# The non-Dyson IP-ADC(2) secular matrix

## Conventions and claim

**Student:** The one-particle Green's function has poles for electron removal and for electron attachment, and the Dyson equation couples the two sets. How can ionization potentials (IP) come from a matrix that contains no attachment states?

**Lecturer:** We shall build that matrix twice, from diagrams and from wave functions. Take fixed nuclei, $N$ electrons and a finite set of real canonical Hartree–Fock spin orbitals with energies $\varepsilon_p$. The labels $i,j,k,l$ are occupied in the determinant $\Phi_0$, the labels $a,b,d$ are virtual, and $p,q,r,s$ are either. A gap separates the highest occupied energy from the lowest virtual one. Write $\langle pq\|rs\rangle=\langle pq|rs\rangle-\langle pq|sr\rangle$, where $p$ and $r$ belong to the first electron in $\langle pq|rs\rangle$. The Hamiltonian is

$$H=E_{\rm HF}+\sum_p\varepsilon_p\{c_p^\dagger c_p\}+\lambda V,\qquad V=\frac14\sum_{pqrs}\langle pq\|rs\rangle\{c_p^\dagger c_q^\dagger c_sc_r\}.\tag{1}$$

Braces denote normal order with respect to $\Phi_0$. The molecule has $\lambda=1$, and "order" means the power of $\lambda$. The normalized ground state $\Psi_0$, with energy $E_0$, grows out of $\Phi_0$. For $\omega$ off the real axis the Green's function is $G=G^-+G^+$, with

$$\begin{aligned}G^-_{pq}&=\langle\Psi_0|c_q^\dagger(\omega+H-E_0)^{-1}c_p|\Psi_0\rangle,\\ G^+_{pq}&=\langle\Psi_0|c_p(\omega-H+E_0)^{-1}c_q^\dagger|\Psi_0\rangle.\end{aligned}\tag{2}$$

The poles of $G^-$ lie at $\omega=-I_n$, where $I_n=E_n^{N-1}-E_0$. We seek a real symmetric matrix $M$ and real amplitudes $f$, both independent of $\omega$, such that

$$G^-(\omega)=f^\dagger(\omega+M)^{-1}f.\tag{3}$$

With this sign the eigenvalues of $M$ are the ionization energies $I_n$.

**Student:** The spectral representation already has that form, with $M$ diagonal. You have said nothing yet.

**Lecturer:** The claim is that a nondiagonal $M$ can be written down from orbital energies and integrals. Its rows are the one-hole (1h) labels $i$ and the two-hole–one-particle (2h1p) labels $\mu=(d;k<l)$. The two-particle–one-hole (2p1h) labels $\nu=(k;b<d)$ occur as summation indices. Define

$$\begin{aligned}U_{p\mu}&=\langle pd\|kl\rangle,&x_\mu&=\varepsilon_k+\varepsilon_l-\varepsilon_d,\\ W_{p\nu}&=\langle pk\|bd\rangle,&y_\nu&=\varepsilon_b+\varepsilon_d-\varepsilon_k,\end{aligned}\tag{4}$$

and $D_{ikab}=\varepsilon_i+\varepsilon_k-\varepsilon_a-\varepsilon_b$, so that $D_{i\nu}\equiv\varepsilon_i-y_\nu=D_{ikbd}$. The secular matrix of the second-order algebraic diagrammatic construction, ADC(2), is

$$\begin{aligned}M_{ij}&=-\varepsilon_i\delta_{ij}-\frac{\lambda^2}{4}\sum_{kab}\langle ik\|ab\rangle\langle ab\|jk\rangle\left[\frac1{D_{ikab}}+\frac1{D_{jkab}}\right],\\ M_{i\mu}&=-\lambda U_{i\mu},\qquad M_{\mu\mu'}=-x_\mu\delta_{\mu\mu'}.\end{aligned}\tag{5}$$

The amplitudes that go with it are

$$\begin{aligned}f_{ij}&=\delta_{ij}-\frac{\lambda^2}{2}R_{ij},\qquad R_{ij}=\sum_\nu\frac{W_{i\nu}W_{j\nu}}{D_{i\nu}D_{j\nu}},\\ f_{\mu j}&=0,\qquad f_{\mu a}=\frac{\lambda U_{a\mu}}{x_\mu-\varepsilon_a},\\ f_{ia}&=\frac{\lambda^2}{\varepsilon_i-\varepsilon_a}\left[\sum_\nu\frac{W_{i\nu}W_{a\nu}}{D_{i\nu}}-\sum_\mu\frac{U_{i\mu}U_{a\mu}}{x_\mu-\varepsilon_a}\right].\end{aligned}\tag{6}$$

We have to prove that (5) and (6), inserted in (3), reproduce $G^-$ through second order.

## First route: diagrams and partial fractions

**Lecturer:** At zeroth order $G_{pq}=\delta_{pq}/(\omega-\varepsilon_p)$. Since $V$ is normal ordered, Wick's theorem gives no line that closes on its own vertex. The first order therefore vanishes, and the second-order self-energy $\lambda^2\Sigma$ is a single diagram, two vertices joined by three lines. In one time order these lines are two holes and a particle, with frequency $x_\mu$. In the other they are two particles and a hole, with frequency $y_\nu$. The factor $1/2$ for the pair of equivalent lines is absorbed by the ordered sums, so

$$\Sigma_{pq}(\omega)=\underbrace{\sum_\mu\frac{U_{p\mu}U_{q\mu}}{\omega-x_\mu}}_{\Sigma^-_{pq}}+\underbrace{\sum_\nu\frac{W_{p\nu}W_{q\nu}}{\omega-y_\nu}}_{\Sigma^+_{pq}},\qquad G^{(2)}_{pq}=\frac{\Sigma_{pq}(\omega)}{(\omega-\varepsilon_p)(\omega-\varepsilon_q)}.\tag{7}$$

**Student:** Then I drop $\Sigma^+$, because it describes attachment, and I am done.

**Lecturer:** You would lose part of $G^-$, because the external lines give the $\Sigma^+$ term poles at occupied energies. We must sort the poles of $G$ itself. Expanding (2) in $\lambda$ produces products of unperturbed resolvents. In the $(N-1)$-electron space they are singular at a sum of $n+1$ occupied energies minus $n$ virtual energies, which lies at or below the highest occupied level. In the $(N+1)$-electron space the singularities lie at or above the lowest virtual level. Both parts vanish at infinite $\omega$. At each order, then, $G^-$ is the sum of the partial fractions whose poles lie below the gap. The poles $\varepsilon_i$ and $x_\mu$ are kept, and the poles $\varepsilon_a$ and $y_\nu$ are removed.

For the occupied block put $u=\omega-\varepsilon_i$ and $v=\omega-\varepsilon_j$. The $\Sigma^-$ term is kept whole. For the $\Sigma^+$ term put $z=\omega-y_\nu$, so that $u=z-D_{i\nu}$ and $v=z-D_{j\nu}$. Subtracting the pole at $z=0$ gives

$$\frac1{uvz}-\frac1{D_{i\nu}D_{j\nu}z}=\frac{D_{i\nu}+D_{j\nu}-z}{uv\,D_{i\nu}D_{j\nu}}.$$

On the right insert $z=\tfrac12(u+v+D_{i\nu}+D_{j\nu})$:

$$\frac1{uvz}=\frac1{D_{i\nu}D_{j\nu}z}+\frac1{2uv}\left[\frac1{D_{i\nu}}+\frac1{D_{j\nu}}\right]-\frac1{2D_{i\nu}D_{j\nu}}\left[\frac1u+\frac1v\right].\tag{8}$$

The first term belongs to $G^+$. The others give

$$G^{-(2)}_{ij}=\sum_\mu\frac{U_{i\mu}U_{j\mu}}{uv(\omega-x_\mu)}+\frac1{2uv}\sum_\nu W_{i\nu}W_{j\nu}\left[\frac1{D_{i\nu}}+\frac1{D_{j\nu}}\right]-\frac{R_{ij}}2\left[\frac1u+\frac1v\right].\tag{9}$$

**Student:** That is one block. The virtual orbitals are partly occupied in $\Psi_0$, so electrons can be removed from them too.

**Lecturer:** For two virtual labels the poles to keep are the $x_\mu$. For a mixed pair the $\Sigma^+$ term contributes its pole at $\varepsilon_i$. In the $\Sigma^-$ term we use

$$\frac1{(\omega-x_\mu)(\omega-\varepsilon_a)}=\frac1{x_\mu-\varepsilon_a}\left[\frac1{\omega-x_\mu}-\frac1{\omega-\varepsilon_a}\right]$$

and keep the part $1/[(\varepsilon_i-\varepsilon_a)u]$ of $1/[u(\omega-\varepsilon_a)]$. The results are

$$\begin{aligned}G^{-(2)}_{aa'}&=\sum_\mu\frac{U_{a\mu}U_{a'\mu}}{(x_\mu-\varepsilon_a)(x_\mu-\varepsilon_{a'})(\omega-x_\mu)},\\ G^{-(2)}_{ia}&=\sum_\mu\frac{U_{i\mu}U_{a\mu}}{(x_\mu-\varepsilon_a)\,u\,(\omega-x_\mu)}\\&\quad+\frac1{(\varepsilon_i-\varepsilon_a)u}\left[\sum_\nu\frac{W_{i\nu}W_{a\nu}}{D_{i\nu}}-\sum_\mu\frac{U_{i\mu}U_{a\mu}}{x_\mu-\varepsilon_a}\right].\end{aligned}\tag{10}$$

All the poles are at $\varepsilon_i$ or $x_\mu$. We therefore give $M$ these two classes of rows, with $M^{(0)}=\operatorname{diag}(-\varepsilon_i,-x_\mu)$. The zeroth order of $G^-$ is reproduced by $f^{(0)}_{ij}=\delta_{ij}$, with the other zeroth-order amplitudes zero.

**Student:** Matching cannot determine $M$. For any orthogonal $Q$, the pair $Qf$ and $QMQ^\dagger$ gives the same $G^-$.

**Lecturer:** Correct, so we need a convention. For small $\lambda$ the occupied columns of $f$ are linearly independent. A rotation brings them into the 1h rows, and by the polar decomposition a further rotation makes that square block symmetric and positive. We thus require

$$f_{\mu j}=0,\qquad f_{ij}=f_{ji}.\tag{11}$$

With $g=(\omega+M^{(0)})^{-1}$ and $C=M-M^{(0)}$, expand $(\omega+M)^{-1}=g-gCg+gCgCg-\cdots$. The vanishing first order of $G^-$ demands

$$f^{(1)}_{ij}\left[\frac1u+\frac1v\right]-\frac{M^{(1)}_{ij}}{uv}=0,\qquad \frac{f^{(1)}_{ia}}u=0.$$

Multiplied by $uv$, the first condition says that a linear polynomial in $\omega$ vanishes. Hence $f^{(1)}_{ij}$, $M^{(1)}_{ij}$ and $f^{(1)}_{ia}$ are all zero. At second order (3) then gives

$$\begin{aligned}G^{-(2)}_{ij}&=\sum_\mu\frac{M^{(1)}_{i\mu}M^{(1)}_{j\mu}}{uv(\omega-x_\mu)}-\frac{M^{(2)}_{ij}}{uv}+f^{(2)}_{ij}\left[\frac1u+\frac1v\right],\\ G^{-(2)}_{aa'}&=\sum_\mu\frac{f^{(1)}_{\mu a}f^{(1)}_{\mu a'}}{\omega-x_\mu},\\ G^{-(2)}_{ia}&=-\sum_\mu\frac{M^{(1)}_{i\mu}f^{(1)}_{\mu a}}{u(\omega-x_\mu)}+\frac{f^{(2)}_{ia}}u.\end{aligned}\tag{12}$$

Compare the first line with (9), after multiplying both by $uv$. The poles at $x_\mu$ are matched by $M^{(1)}_{i\mu}=-U_{i\mu}$. What remains is linear in $\omega$, and its two coefficients give $f^{(2)}_{ij}=-R_{ij}/2$ and

$$M^{(2)}_{ij}=-\frac12\sum_\nu W_{i\nu}W_{j\nu}\left[\frac1{D_{i\nu}}+\frac1{D_{j\nu}}\right].\tag{13}$$

Releasing the restriction $b<d$ turns $1/2$ into the $1/4$ of (5). The other two lines, compared with (10), give $f_{\mu a}$ and $f_{ia}$ as in (6). The first-order part of the 2h1p block does not occur in (12), so that block is needed at zeroth order. The residues fix products of 2h1p quantities, which leaves us free to reverse the sign of a 2h1p row or to rotate rows with equal $x_\mu$ among themselves.

**Student:** The average of two denominators in (13) still looks like a choice.

**Lecturer:** It follows from the choice (11). Add an antisymmetric $X_{ij}$ to $f^{(2)}_{ij}$. The Green's function gains $X_{ij}(1/u-1/v)=X_{ij}(\varepsilon_i-\varepsilon_j)/(uv)$, which is cancelled by adding $X_{ij}(\varepsilon_i-\varepsilon_j)$ to $M^{(2)}_{ij}$. The elements between orbitals of equal energy, including the diagonal ones, are unaffected by this freedom.

## Second route: intermediate states

**Student:** So far $M$ is a device that fits a function. If it is a Hamiltonian matrix, show me the basis, and do it without the self-energy.

**Lecturer:** Apply to the correlated state $\Psi_0$ the operators $c_i$, then $c_d^\dagger c_lc_k$ for each $\mu$, then the 3h2p operators, and so on. Orthogonalize each class to all lower classes by the Gram–Schmidt procedure. Within a class, orthonormalize symmetrically with the inverse square root of the overlap matrix. Call the results $\tilde\Psi_J$.

At $\lambda=0$ these are the determinants $\Phi_J$, among them $\Phi_\mu=c_d^\dagger c_lc_k\Phi_0$, and they form a basis of the $(N-1)$-electron space. By continuity the vectors remain independent, and hence complete, for small $\lambda$. Inserting them in (2) gives (3), with

$$M_{JJ'}=\langle\tilde\Psi_J|H-E_0|\tilde\Psi_{J'}\rangle,\qquad f_{Jp}=\langle\tilde\Psi_J|c_p|\Psi_0\rangle.\tag{14}$$

Let plain angle brackets denote expectation values in $\Psi_0$. The 1h block is $S^{-1/2}TS^{-1/2}$, where

$$S_{ij}=\langle c_i^\dagger c_j\rangle,\qquad T_{ij}=\langle c_i^\dagger(H-E_0)c_j\rangle=\langle c_i^\dagger[H,c_j]\rangle.$$

The last step uses $H\Psi_0=E_0\Psi_0$. From (1),

$$[H,c_p]=-\varepsilon_pc_p-\lambda B_p,\qquad B_p=\frac12\sum_{qrs}\langle pq\|rs\rangle\{c_q^\dagger c_sc_r\}.\tag{15}$$

Acting on $\Phi_0$, a normal-ordered product survives when each of its factors creates a particle or a hole. Therefore

$$B_p\Phi_0=\sum_\mu U_{p\mu}\Phi_\mu.\tag{16}$$

**Student:** You want second-order matrix elements, so you will need the second-order wave function, with its singles, triples and quadruples.

**Lecturer:** The first order will suffice. Rayleigh–Schrödinger theory gives $\Psi_0=\Phi_0+\lambda\Psi_1+O(\lambda^2)$, with

$$\Psi_1=\frac14\sum_{klab}\frac{\langle ab\|kl\rangle}{D_{klab}}\,c_a^\dagger c_b^\dagger c_lc_k\Phi_0.$$

Define the 2p1h determinants $\Phi_\nu=c_b^\dagger c_d^\dagger c_k\Phi_0$. Anticommuting one operator through to $\Phi_0$ gives

$$c_i^\dagger\Psi_1=-\sum_\nu\frac{W_{i\nu}}{D_{i\nu}}\Phi_\nu,\qquad c_a\Psi_1=\sum_\mu\frac{U_{a\mu}}{x_\mu-\varepsilon_a}\Phi_\mu.\tag{17}$$

Now write $S_{ij}=\delta_{ij}-\langle c_jc_i^\dagger\rangle$. Since $c_i^\dagger\Phi_0=0$, both vectors in this scalar product start at first order, and

$$S_{ij}=\delta_{ij}-\lambda^2R_{ij}+O(\lambda^3).\tag{18}$$

Next, (15) gives $T_{ij}=-\varepsilon_jS_{ij}-\lambda\langle c_i^\dagger B_j\rangle$, so the last expectation value is needed through first order. By (16), $c_i^\dagger B_p\Phi_0$ consists of single excitations and is orthogonal to both $\Phi_0$ and $\Psi_1$. This leaves $\langle\Phi_0|c_i^\dagger B_p|\Psi_1\rangle$. To turn a double excitation into a one-hole state, $B_p$ must destroy two particles and a hole. The part that does so is $\sum_\nu W_{p\nu}c_k^\dagger c_dc_b$, which anticommutes with $c_i^\dagger$. With (17),

$$\langle c_i^\dagger B_p\rangle=-\lambda\sum_\nu W_{p\nu}\langle\Phi_\nu|c_i^\dagger|\Psi_1\rangle+O(\lambda^2)=\lambda\sum_\nu\frac{W_{i\nu}W_{p\nu}}{D_{i\nu}}+O(\lambda^2).\tag{19}$$

**Student:** That has one denominator and is not symmetric in its labels, whereas $T$ must be symmetric.

**Lecturer:** The overlap term restores the symmetry. Because $\varepsilon_j-D_{j\nu}=y_\nu$, through second order

$$T_{ij}=-\varepsilon_i\delta_{ij}+\lambda^2\sum_\nu W_{i\nu}W_{j\nu}\left[\frac{\varepsilon_j}{D_{i\nu}D_{j\nu}}-\frac1{D_{i\nu}}\right]=-\varepsilon_i\delta_{ij}+\lambda^2\sum_\nu\frac{y_\nu W_{i\nu}W_{j\nu}}{D_{i\nu}D_{j\nu}}.$$

Multiplying on both sides by $S^{-1/2}=1+\lambda^2R/2+O(\lambda^3)$ adds $-\lambda^2(\varepsilon_i+\varepsilon_j)R_{ij}/2$. Hence

$$M^{(2)}_{ij}=\sum_\nu W_{i\nu}W_{j\nu}\,\frac{y_\nu-\tfrac12(\varepsilon_i+\varepsilon_j)}{D_{i\nu}D_{j\nu}}.\tag{20}$$

The numerator equals $-\tfrac12(D_{i\nu}+D_{j\nu})$, so (20) is (13).

**Student:** I object to stopping at 2h1p. The operator $V$ connects a 1h determinant to 3h2p determinants at first order. The square of that coupling is of second order, and you have no rows for it.

**Lecturer:** That holds for determinants, but the intermediate states behave differently. Let $\tilde\Psi_Y$ belong to any class above 1h. It is orthogonal to every $c_j\Psi_0$ by construction, so the first term of (15) drops out:

$$\langle\tilde\Psi_Y|(H-E_0)c_j|\Psi_0\rangle=-\lambda\langle\tilde\Psi_Y|B_j|\Psi_0\rangle=-\lambda\langle\Phi_Y|B_j|\Phi_0\rangle+O(\lambda^2).\tag{21}$$

The factor $S^{-1/2}$ changes nothing at this order. By (16), the result is $-\lambda U_{j\mu}$ for $Y=\mu$, and its first order vanishes for 3h2p and all higher classes. In zeroth order the 2h1p block is the matrix of $\sum_p\varepsilon_p\{c_p^\dagger c_p\}$ between determinants, which is $-x_\mu\delta_{\mu\mu'}$. This completes (5).

**Student:** And the amplitudes? Surely $f_{ia}$ needs the second-order singles.

**Lecturer:** From (14), $f_{ij}=(S^{1/2})_{ij}$, which is $\delta_{ij}-\lambda^2R_{ij}/2$ through second order, and $f_{Yj}=0$ by orthogonality. The convention (11) has thus become a consequence of the construction. Since $c_a\Phi_0=0$, we have $f_{Ya}=\lambda\langle\Phi_Y|c_a|\Psi_1\rangle+O(\lambda^2)$. By (17) this is the $f_{\mu a}$ of (6), and it has no first-order term for the higher classes.

For $f_{ia}$ use $\langle[H,c_i^\dagger c_a]\rangle=0$, which holds in an eigenstate. With (15) and its adjoint it reads

$$(\varepsilon_i-\varepsilon_a)\langle c_i^\dagger c_a\rangle=\lambda\langle c_i^\dagger B_a\rangle-\lambda\langle B_i^\dagger c_a\rangle.$$

The first expectation value on the right is (19). By (16) and (17), the second is $\lambda\sum_\mu U_{i\mu}U_{a\mu}/(x_\mu-\varepsilon_a)+O(\lambda^2)$. So $\langle c_i^\dagger c_a\rangle$ starts at second order, where it equals $f_{ia}$, and we recover the last line of (6).

A higher class has no amplitude and no coupling to the 1h class below second order. It therefore contributes nothing to (3) through second order, and its rows can be deleted.

## Comparison with Dyson ADC(2)

**Student:** Dyson ADC(2) keeps both parts of (7) and solves $\det[\omega-\varepsilon-\lambda^2\Sigma(\omega)]=0$, with $\varepsilon$ the diagonal matrix of all orbital energies. Why should your smaller problem have the same roots?

**Lecturer:** Suppose that an occupied orbital energy $\varepsilon_i$ differs from every other zeroth-order pole of the same spin and spatial symmetry, the $x_\mu$ included. Then the root that starts at $\varepsilon_i$ is the same in both schemes through second order. To see this, eliminate the 2h1p components from the eigenvalue equation of (5), writing the eigenvalue as $-\omega$. Equation (13) says that $M^{(2)}_{ij}=-\tfrac12[\Sigma^+_{ij}(\varepsilon_i)+\Sigma^+_{ij}(\varepsilon_j)]$, so the condition in the occupied space is

$$\det\Big[(\omega-\varepsilon_i)\delta_{ij}-\lambda^2\Sigma^-_{ij}(\omega)-\frac{\lambda^2}2\big(\Sigma^+_{ij}(\varepsilon_i)+\Sigma^+_{ij}(\varepsilon_j)\big)\Big]=0.\tag{22}$$

The attachment part of the self-energy is still there, evaluated at fixed orbital energies. In either determinant the off-diagonal elements are of order $\lambda^2$ and, since $\varepsilon_i$ is isolated, shift the root at order $\lambda^4$. Replacing $\omega$ by $\varepsilon_i$ in the diagonal self-energy also changes the root at order $\lambda^4$. Both equations thus give the main line

$$I_i=-\varepsilon_i-\lambda^2\sum_\mu\frac{U_{i\mu}^2}{\varepsilon_i-x_\mu}-\lambda^2\sum_\nu\frac{W_{i\nu}^2}{D_{i\nu}}+O(\lambda^4).\tag{23}$$

Perturbation theory on the untruncated matrix (14) gives the same second-order term, with a remainder $O(\lambda^3)$. Since every $D_{i\nu}$ is negative, the 2p1h sum raises the ionization energy or leaves it unchanged.

## Minimal-basis H₂

**Student:** I want a case that I can solve without any expansion.

**Lecturer:** Take H₂ with a doubly occupied gerade orbital $\phi_1$ and an empty ungerade orbital $\phi_2$. In spatial orbitals let $\Delta=\varepsilon_2-\varepsilon_1$, $K=\langle11|22\rangle=\langle12|21\rangle$ and $J_{pq}=\langle pq|pq\rangle$. For $i=1\alpha$, the sum in (5) has $k=1\beta$ and two orderings of the pair $2\alpha,2\beta$. Each has a squared integral $K^2$ and a denominator $-2\Delta$. The 2h1p states have their one electron in $\phi_2$, so they are ungerade and do not couple to the gerade hole. At $\lambda=1$ the eigenvalue is therefore

$$I=-\varepsilon_1-\frac14\,(K^2+K^2)\left[\frac1{-2\Delta}+\frac1{-2\Delta}\right]=-\varepsilon_1+\frac{K^2}{2(\varepsilon_2-\varepsilon_1)}.\tag{24}$$

The whole correction comes from $\Sigma^+$, so dropping that term would have left you with Koopmans' value $-\varepsilon_1$.

The Dyson equation has $\Sigma_{11}=K^2/(\omega-\varepsilon_1-2\Delta)$ and is a quadratic. Its lower root gives

$$I_{\rm D}=-\varepsilon_1+\sqrt{\Delta^2+\lambda^2K^2}-\Delta=-\varepsilon_1+\frac{\lambda^2K^2}{2\Delta}-\frac{\lambda^4K^4}{8\Delta^3}+\cdots.\tag{25}$$

For the full solution in this basis, let $h_{pp}$ be the one-electron integrals, so that $\varepsilon_1=h_{11}+J_{11}$ and $\varepsilon_2=h_{22}+2J_{12}-K$. The two closed-shell determinants have electronic energies $2h_{11}+J_{11}$ and $2h_{22}+J_{22}$. Under (1) they are separated by $2\Delta+\lambda L$, with $L=J_{11}+J_{22}-2(2J_{12}-K)$, and coupled by $\lambda K$. The gerade cation is a single determinant with energy $E_{\rm HF}-\varepsilon_1$. Subtracting the lower eigenvalue of the neutral two-state problem gives

$$\begin{aligned}I_{\rm full}&=-\varepsilon_1+\sqrt{(\Delta+\lambda L/2)^2+\lambda^2K^2}-(\Delta+\lambda L/2)\\&=-\varepsilon_1+\frac{\lambda^2K^2}{2\Delta}-\frac{\lambda^3K^2L}{4\Delta^2}+\cdots.\end{aligned}\tag{26}$$

The correction in (24) is thus minus the second-order correlation energy of the neutral molecule, which the one-electron cation lacks.

For numbers, take a model with the assumed parameters $\varepsilon_1$ = −16 eV, $\varepsilon_2$ = 18 eV, $K$ = 5 eV, $J_{11}$ = 18 eV, $J_{22}$ = 19 eV and $J_{12}$ = 18 eV. At $\lambda=1$ the model gives:

| Method | Main ionization energy (eV) |
|---|---|
| Koopmans | 16.000 |
| Non-Dyson ADC(2), (24) | 16.368 |
| Dyson ADC(2), (25) | 16.366 |
| Full diagonalization, (26) | 16.574 |

**Student:** The two ADC values are closer to each other than to the full result. And your matrix has a second eigenvalue, which you have not checked.

**Lecturer:** The two schemes differ from each other at fourth order, while both lack the third-order term of (26). The other eigenvalue is the satellite $-x_\mu=\varepsilon_2-2\varepsilon_1$. The ungerade cation has electronic energy $h_{22}$, and its full ionization energy under (1) is

$$\varepsilon_2-2\varepsilon_1+\lambda(J_{11}-2J_{12}+K)+(I_{\rm full}+\varepsilon_1).$$

The zeroth-order 2h1p block misses the term linear in $\lambda$. In the model it places the satellite at 50.0 eV instead of 37.6 eV. This is compatible with a $G^-$ that is correct through second order, because the satellite's weight $f_{\mu a}^2=\lambda^2K^2/(4\Delta^2)$ is itself of second order. The main line has weight $[1-\lambda^2K^2/(8\Delta^2)]^2$, so for each spin the two weights add to one through second order.

The difference in the main ionization energy between two methods is plotted against $\lambda$ on logarithmic axes, for the model with $\Delta$ = 34 eV, $K$ = 5 eV and $L$ = −25 eV. At small $\lambda$ each slope is the order at which the two methods part: 2 for Koopmans' value against the full result, 3 for non-Dyson ADC(2) against the full result, and 4 for the two ADC schemes against each other. Even at $\lambda=1$ the two schemes differ by only 0.0020 eV, while the non-Dyson value lies 0.21 eV below the full one.

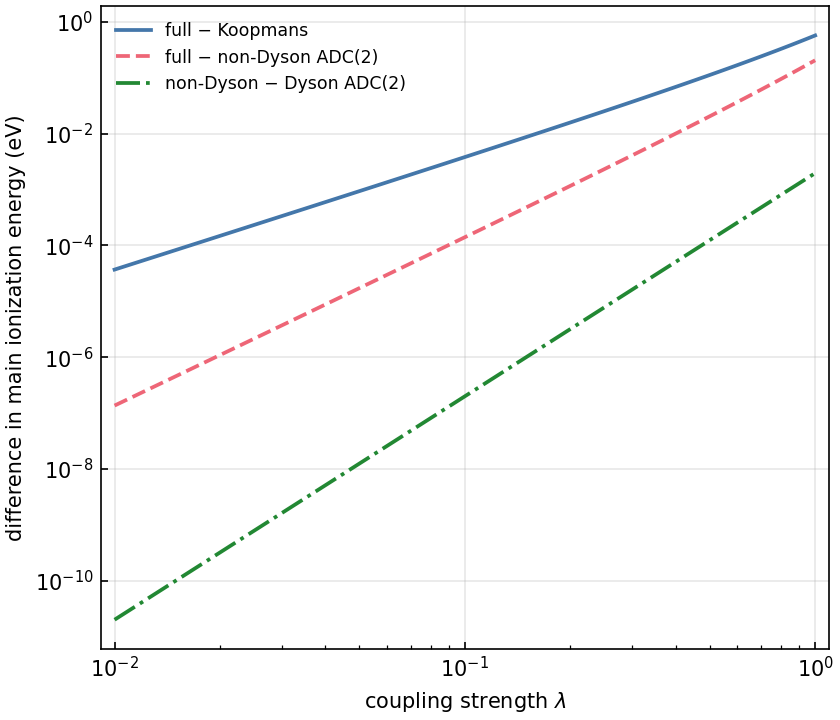

## What each route assumes

**Student:** If the two routes agree, perhaps they hide the same assumption.

**Lecturer:** They share the stated premises: a finite real orbital basis, a canonical Hartree–Fock reference, a gap, and a ground state that continues from $\Phi_0$. The Hartree–Fock condition removes one-body terms from $V$, which makes the first-order self-energy vanish in one route and keeps single excitations out of $\Psi_1$ in the other. The gap keeps every denominator of (5) and (6) away from zero. Both routes identify coefficients of a power series in $\lambda$, and neither proves that the series converges at $\lambda=1$.

Beyond that, the first route assumes the diagram expansion of $G$ by Wick's theorem, and it uses the gap a second time to assign each pole to $G^-$ or $G^+$. It takes (3), with $M$ and $f$ expandable in $\lambda$, as an ansatz, which the matching justifies through second order. It imposes (11) as a convention. It constructs no states, and it determines the 2h1p rows up to signs and rotations among equal $x_\mu$.

The second route uses neither diagrams nor a self-energy. It assumes that $\Psi_0$ is an eigenstate of $H$ with a Rayleigh–Schrödinger expansion, and that the vectors built on it are linearly independent, so that the inverse square roots exist. Completeness then proves (3). Its choice is the orthogonalization: Gram–Schmidt between classes removes the first-order 3h2p coupling, and the symmetric procedure within the 1h class produces the average of the two denominators.

**Student:** So the off-diagonal elements agree because that orthogonalization satisfies (11). Does either route need the hole energy to stay away from the 2h1p energies?

**Lecturer:** No. The difference $\varepsilon_i-x_\mu$ is not a denominator anywhere in (5) or (6). That condition entered with the expansion of a single root in (23). When $\varepsilon_i=x_\mu$ and $U_{i\mu}\neq0$, the expansion (23) is undefined, while $M$ remains a finite real symmetric matrix with real eigenvalues, and (3) still reproduces $G^-$ through second order for $\omega$ off the real axis.